# Baxter's TQ relation and continuously varying exponents

The critical exponents of a two-dimensional Ising model with a four-spin coupling depend continuously on that coupling. We derive them from the TQ relation of the eight-vertex model, hyperscaling and the Barber–Baxter formula, approaching the transition from the ordered side, and apply them to a model $p(2\times1)$ adlayer.

## 1. Model and premises

The sites $(i,j)$ of a square net carry $s=+1$ (occupied) or $s=-1$ (empty). The energy is

$$E=J\sum_{\rm diagonals}ss'-J_4\sum_{\rm cells}s_1s_2s_3s_4,\qquad J>0,\quad J+J_4>0. \tag{1}$$

The first sum includes both diagonals of each cell. The symmetry $s\to-s$ corresponds to half coverage. We write $K=J/k_BT$, $M=J_4/k_BT$, and $f$ for the free energy per site.

The substitution $\sigma=(-1)^is$ reverses each diagonal product and preserves the four-spin product. In a ground state $\sigma$ is therefore uniform on each of the two sublattices, $i+j$ even and $i+j$ odd. These four states are the $p(2\times1)$ patterns of alternately full and empty rows, with order parameter $\psi=|\langle\sigma\rangle|$.

**Vertex weights.** Put arrows on the edges of the dual lattice, with an even number entering each vertex. A vertex has weight

- $a$ if its two lines run right and up, or left and down;
- $b$ if they run right and down, or left and up;
- $c$ if one line points inward from both sides and the other outward;
- $d$ if all four arrows point in, or all out.

Start from a pattern of $c$ vertices and reverse each arrow that separates unlike $\sigma$. A cell with no unlike diagonal gives $c$, a cell with one gives $a$ or $b$, and a cell with two gives $d$. Hence

$$a=b=e^{-M},\qquad c=e^{2K+M},\qquad d=e^{-2K+M}. \tag{2}$$

On a torus this map is two-to-one, up to seams of reversed bonds that do not change $f$.

The combination

$$D=\frac{c-a-b-d}{c}=1-2e^{-2K-2M}-e^{-4K}$$

falls monotonically from $1$ to $-2$ as $T$ rises. Its zero defines $T_c$, where $\sinh 2K_c=e^{-2M_c}$. With $t=(T-T_c)/T_c$,

$$D=-D_1t+O(t^2),\qquad D_1=4(K_c+M_c)e^{-2K_c-2M_c}+4K_ce^{-4K_c}>0.$$

**Parametrisation.** For $q=e^{-2L}$ define

$$g_1(u)=2\sinh u\prod_{n\ge1}(1-q^{2n}e^{2u})(1-q^{2n}e^{-2u}),$$

$$g_4(u)=\prod_{n\ge1}(1-q^{2n-1}e^{2u})(1-q^{2n-1}e^{-2u}),$$

and $h=g_1g_4$. For $0<2\eta<L$ and $|v|<\eta$, take, up to a common factor,

$$\begin{aligned}a&=g_4(2\eta)\,g_1(\eta-v)\,g_4(\eta+v),& b&=g_4(2\eta)\,g_4(\eta-v)\,g_1(\eta+v),\\ c&=g_1(2\eta)\,g_4(\eta-v)\,g_4(\eta+v),& d&=q^{1/2}g_1(2\eta)\,g_1(\eta-v)\,g_1(\eta+v).\end{aligned} \tag{3}$$

The case $a=b$ of (2) is $v=0$. We use four premises.

**P1 (Baxter's TQ theorem).** For a periodic row of $N$ vertices, with $N$ a multiple of 4, the row transfer matrices with equal $L$ and $\eta$ commute. Their largest eigenvalue $\mathsf T(v)$ obeys

$$\mathsf T(v)Q(v)=\phi(v-\eta)Q(v+2\eta)+\phi(v+\eta)Q(v-2\eta), \tag{4}$$

$$\phi(u)=[g_4(0)h(u)]^N,\qquad Q(v)=\prod_{j=1}^{N/2}h(v-v_j).$$

**P2 (root pattern).** For this eigenvalue $v_j=i\kappa_j$, with real $\kappa_j$ placed symmetrically in $(-\pi/2,\pi/2)$. The roots are consecutive solutions of the Bethe equation of Section 2, and they acquire a continuous density as $N\to\infty$.

**P3 (hyperscaling).** The singular part of $f$ and the correlation length $\xi$ satisfy $f_{\rm sing}\propto\xi^{-2}$.

**P4 (Barber–Baxter formula).** In the range of (3), the order parameter of the infinite lattice is

$$\psi=\prod_{n\ge1}\frac{1-e^{-4\eta(2n-1)}}{1+e^{-4\eta(2n-1)}}.$$

## 2. The distribution of roots

Expand the logarithm of each factor of $h$ and sum the geometric series over $n$. For $0<\operatorname{Re}u<L$,

$$\ln h(u)=u-\sum_{m\ge1}\frac{\cosh m(L-2u)}{m\sinh mL}. \tag{5}$$

Summing (5) over the symmetric roots gives, with $r_m=N^{-1}\sum_j\cos2m\kappa_j$,

$$\frac{\ln Q(u)}{N}=\frac u2-\sum_{m\ge1}r_m\frac{\cosh m(L-2u)}{m\sinh mL}. \tag{6}$$

Both $\phi$ and $Q$ are even, so the ratio of the first term on the right of (4) to the second is

$$A(v)=\frac{\phi(\eta-v)\,Q(2\eta+v)}{\phi(\eta+v)\,Q(2\eta-v)}.$$

For $|\operatorname{Re}v|<v_*=\min(\eta,L-2\eta)$, all four arguments lie in the strip of (5). Taking the differences of the hyperbolic cosines gives

$$\frac{\ln A}{N}=-v-2\sum_{m\ge1}\frac{B_m}{m}\sinh2mv,\qquad B_m=\frac{\sinh m(L-2\eta)-r_m\sinh m(L-4\eta)}{\sinh mL}. \tag{7}$$

The eigenvectors of the commuting matrices do not depend on $v$, so $\mathsf T(v)$ is an entire function, like the weights. The left side of (4) thus vanishes at each root. This yields the Bethe equation $A(v_j)=-1$.

Write $A(i\kappa)=e^{-iNZ(\kappa)}$, so that

$$Z(\kappa)=\kappa+2\sum_{m\ge1}\frac{B_m}{m}\sin2m\kappa.$$

By P2, $Z$ increases by $2\pi/N$ from one root to the next. The number of roots per unit $\kappa$ is then $NZ'/2\pi$, and as $N\to\infty$

$$r_m=\frac1{2\pi}\int_{-\pi/2}^{\pi/2}Z'(\kappa)\cos2m\kappa\,d\kappa=B_m.$$

This equation is linear in $r_m$. Since $\sinh mL+\sinh m(L-4\eta)=2\sinh m(L-2\eta)\cosh2m\eta$, its solution is

$$r_m=B_m=\frac1{2\cosh2m\eta}. \tag{8}$$

## 3. The free energy

Every $B_m$ is positive, so (7) is negative for real $0<v<v_*$. There $A$ vanishes exponentially with $N$, and (4) reduces to $\mathsf T(v)\simeq\phi(v+\eta)Q(2\eta-v)/Q(v)$. Inserting (6) and (8),

$$\lim_{N\to\infty}\frac{\ln\mathsf T(v)}N=\ln[g_4(0)h(\eta+v)]+\eta-v+\sum_{m\ge1}\frac{\sinh m(L-2\eta)\,\sinh2m(\eta-v)}{m\sinh mL\,\cosh2m\eta}.$$

The free energy is continuous in the weights, so we may let $v\to0$. The ratio $\mathsf T/a^N$ is independent of the common factor in (3). We therefore subtract $\ln a=\ln[g_4(2\eta)h(\eta)]$ and add the value $\ln a=-M$ from (2):

$$-\frac f{k_BT}=-M+\ln\frac{g_4(0)}{g_4(2\eta)}+\eta+\sum_{m\ge1}F(m),\qquad F(m)=\frac{\sinh m(L-2\eta)\tanh2m\eta}{m\sinh mL}. \tag{9}$$

## 4. Variables for the critical region

Define

$$\mu=\frac{2\pi\eta}{L}\in(0,\pi),\qquad p=e^{-\pi^2/L},\qquad y=\frac{\pi u}{2L},$$

and $P_\pm(y)=\prod_{n\ge1}(1\pm2p^n\cos2y+p^{2n})$. The functions $g_1$ and $g_4$ are proportional to the theta functions $\vartheta_1(iu,q)$ and $\vartheta_4(iu,q)$ of nome $q$. Jacobi's imaginary transformation gives

$$q^{1/4}\frac{g_1(u)}{g_4(u)}=\tan y\,\frac{P_-(y)}{P_+(y)}\equiv S(y),\qquad \frac{g_4(u)}{g_4(0)}=e^{u^2/2L}\cos y\,\frac{P_+(y)}{P_+(0)}. \tag{10}$$

At $v=0$, (3) implies $cd/ab=S(\mu/2)^2$ and $d/c=S(\mu/4)^2$. Comparison with (2) fixes $\mu$ and $p$ through

$$S(\mu/2)=e^{2M},\qquad S(\mu/4)=e^{-2K}. \tag{11}$$

Thus $D=1-2S(\mu/4)/S(\mu/2)-S(\mu/4)^2$. Insert $S=\tan y\,[1-4p\cos2y+O(p^2)]$. The terms without $p$ cancel by the double-angle formula for the tangent, leaving

$$D=32\,p\cos(\mu/2)\sin^2(\mu/4)+O(p^2).$$

The point $T_c$ therefore corresponds to $p=0$. There $\partial_\mu D=0$, $\partial_pD>0$ and $\partial_\mu M>0$, so the Jacobian of $(M,D)$ with respect to $(\mu,p)$ is nonzero. By the inverse function theorem, $\mu$ and $p$ are analytic in $t$ near $t=0$. For $t<0$,

$$p=\lambda|t|+O(t^2),\qquad \lambda=\frac{D_1}{32\cos(\mu_c/2)\sin^2(\mu_c/4)}. \tag{12}$$

At $p=0$ the first equation of (11) reads $\tan(\mu_c/2)=e^{2M_c}$, which is equivalent to

$$\cos\mu_c=\frac{1-e^{4M_c}}{1+e^{4M_c}}=-\tanh2M_c. \tag{13}$$

## 5. The singular part

The function $F$ is even, with $F(0)=2\eta(L-2\eta)/L$. Hence

$$\eta+\sum_{m\ge1}F(m)=\frac{2\eta^2}{L}+\frac12\sum_{m=-\infty}^{\infty}F(m).$$

The term $2\eta^2/L$ cancels the Gaussian factor that (10) brings into (9). Poisson summation, with $m=\pi x/L$ in the integrals, then gives

$$-\frac f{k_BT}=-M+\ln\frac{P_+(0)}{\cos(\mu/2)P_+(\mu/2)}+\frac{I_0}2+\sum_{k\ge1}I_k,$$

$$I_k=\int_{-\infty}^{\infty}\frac{\sinh[(\pi-\mu)x]\,\tanh\mu x}{x\sinh\pi x}\,e^{2\pi^2ikx/L}\,dx.$$

The first three terms are analytic in $\mu$ and $p$, and so in $t$. For $k\ge1$, shift the contour upward. A pole at $x=iY$ contributes $2\pi i$ times its residue, which contains the factor $p^{2kY}$.

- The zeros of $\sinh\pi x$ at $x=in$ with $1\le n<\pi/2\mu_c$ contribute $(2/n)\sin n\mu\,\tan n\mu\;p^{2kn}$. These terms have integer powers of $p$ and $\cos n\mu_c>0$, so they are analytic in $t$.
- The first pole of $\tanh\mu x$ lies at $x_0=i\pi/2\mu$. There $\tanh\mu x$ has residue $1/\mu$, and the ratio of the hyperbolic sines is $-\cot(\pi^2/2\mu)$. The contribution is $-4\cot(\pi^2/2\mu)\,p^{k\pi/\mu}$.

Suppose that $\pi/\mu_c$ is not an integer. The pole at $x_0$ is then simple, with nonzero residue. Stopping the contour just above it leaves a remainder of higher order in $p$, and its contributions with $k\ge2$ are of higher order too. Replacing $\mu=\mu_c+O(t)$ by $\mu_c$ changes $p^{\pi/\mu}$ by a factor $1+O(t\ln|t|)$. With (12), the leading nonanalytic term is

$$\boxed{f_{\rm sing}=4k_BT_c\cot\!\left(\frac{\pi^2}{2\mu_c}\right)(\lambda|t|)^{\pi/\mu_c}} \tag{14}$$

For $M=0$ we have $\mu=\pi/2$, and $x_0$ merges with the pole at $x=i$. The sum of their $k=1$ contributions tends to $(4/\pi)p^2(1-2\ln p)$, so the specific heat diverges logarithmically.

## 6. The exponents

Define the exponents for $t\to0^-$ by $f_{\rm sing}\propto|t|^{2-\alpha}$, $\xi\propto|t|^{-\nu}$ and $\psi\propto|t|^\beta$. Equation (14) gives $2-\alpha=\pi/\mu_c$, and P3 gives $2\nu=2-\alpha$.

For $\beta$, write the square of P4 as a ratio of theta functions and apply Jacobi's transformation:

$$\psi^2=\frac{\vartheta_4(0,e^{-4\eta})}{\vartheta_3(0,e^{-4\eta})}=\frac{\vartheta_2(0,p')}{\vartheta_3(0,p')},\qquad p'=e^{-\pi^2/4\eta}=p^{\pi/2\mu}.$$

As $p'\to0$, $\vartheta_2\simeq2p'^{1/4}$ and $\vartheta_3\to1$, so $\psi\simeq\sqrt2\,p^{\pi/16\mu}$. For the model (1), under P1–P4 and with $\pi/\mu_c$ not an integer,

$$\boxed{\alpha=2-\frac\pi{\mu_c},\qquad \nu=\frac\pi{2\mu_c},\qquad \beta=\frac\pi{16\mu_c},\qquad \cos\mu_c=-\tanh2M_c} \tag{15}$$

Each exponent varies continuously with the four-spin coupling at the transition, while $\beta/\nu=1/8$ stays fixed. Solving (13) as $\mu_c=\pi/2+\arcsin(\tanh2M_c)$ and expanding gives

$$\frac1\nu=1+\frac{4M_c}{\pi}+O(M_c^3). \tag{16}$$

Equation (15) fixes all three exponents through $M_c$ alone, and the plot shows them against this coupling, with a vertical line at the value $M_c$ = 0.140 of the example in Section 7. The curves pass through the Ising values $\alpha=0$, $\nu=1$ and $\beta=1/8$ at $M_c=0$; a positive coupling lowers $\nu$ and $\beta$ and makes $\alpha$ positive, so that the specific heat diverges as a power. The first-order formula (16) follows $\nu$ closely at weak coupling and falls below it as $M_c$ grows.

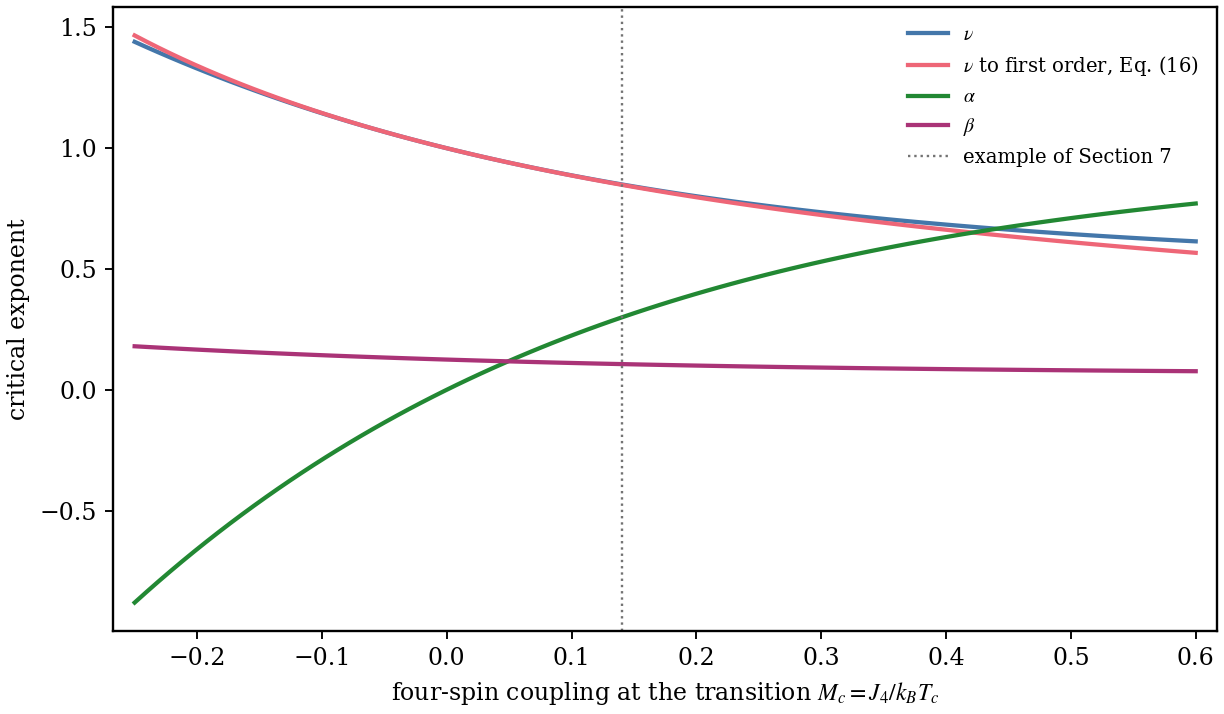

## 7. Illustration: a model of p(2×1) oxygen on W(110)

Take (1) as an assumed model of a half-covered oxygen layer on W(110), with the square net labelling the adsorption sites. Suppose that a fit returns $\nu$ = 0.85 and $T_c$ = 700 K. Both are made-up readings, and the results below belong to the model.

1. Equation (15) gives $\mu_c=\pi/2\nu$ = 1.848. The power $\pi/\mu_c$ = 1.70 is not an integer, so (14) applies.
2. Equation (13) gives $M_c=\tfrac12\ln\tan(\mu_c/2)$ = 0.140. The first-order formula (16) gives 0.139.
3. The condition $\sinh2K_c=e^{-2M_c}$ gives $K_c$ = 0.349. The couplings in (1) are thus $J$ = 21.0 meV and $J_4$ = 8.47 meV.
4. The remaining exponents are $\alpha$ = 0.30 and $\beta$ = 0.106, and (12) gives $\lambda$ = 0.282.

Differentiating (14) twice, the specific heat per site $C=-T\,\partial^2f/\partial T^2$ diverges below $T_c$ as $C_0k_B|t|^{-\alpha}$, with $C_0=-8\nu(2\nu-1)\cot(\pi\nu)\,\lambda^{2\nu}$ = 1.09.